# Getting a wall energy from a stripe width

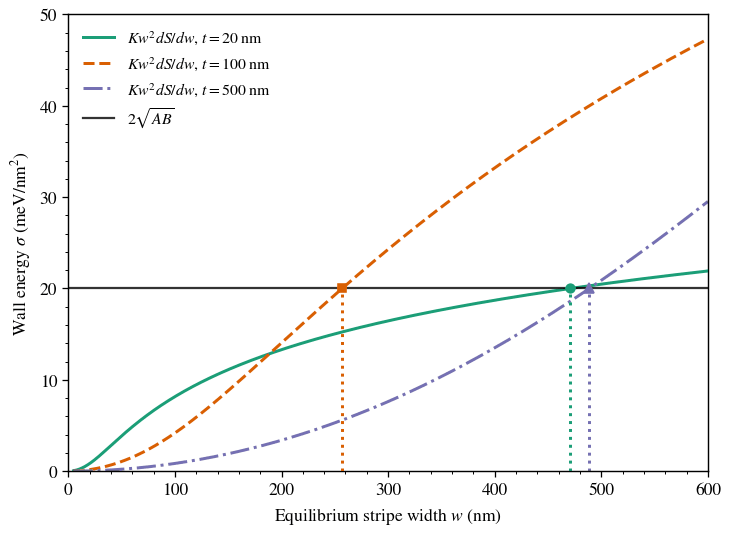

**Question:** I can measure the width of antiferromagnetic stripe domains under a microscope. A colleague has the magnetic stiffness $A$ and anisotropy barrier $B$ from other experiments. Can this plot test whether our results agree? Which film thickness should I use?

**Answer:** Yes. Both results lead to the energy per area of a domain wall, $\sigma$. Your colleague's route is the black line, $2\sqrt{AB}$. Yours starts at the width $w$: go up to the curve for your film thickness $t$, then left to the axis.

The curves come from an elastic model with sharp walls and round example parameters, for a film clamped to a deep, equally stiff substrate. Narrower stripes relax more strain but need more walls. At the best width these balance, giving $\sigma=Kw^2\,dS/dw$. Here $K$ is the elastic energy density of a clamped single domain, and $S$ is the fraction of that energy left in the stripes.

For the thickness, follow your error bar through the plot. Suppose you measure $490\pm50$ nm. On the purple curve, 440 and 540 nm give about 16 and 24 meV/nm², so $\sigma$ is uncertain by about ±4. Now go up from the same two widths to the teal curve and compare the heights.

So the thinnest film turns a blurry width into the sharpest wall energy. There, $S$ is already levelling off towards 1, so its slope $dS/dw$ falls as $w$ grows and cancels most of the rise in $w^2$. In the 500 nm film that slope stays nearly constant, so $\sigma$ climbs almost as $w^2$.

Before you choose 20 nm, check two things:

- **Strain:** $K=\tfrac12Gg^2$, with shear modulus $G$ and spontaneous shear $g$. If $g$ is 10% too high, $K$ and your $\sigma$ come out 21% too high, at any thickness.
- **Equilibrium:** at 20 nm, the best stripes save only about 5% of the single-domain energy, so the pattern may be stuck at another width. See whether different preparations give the same width before you blame $A$ or $B$ for a mismatch.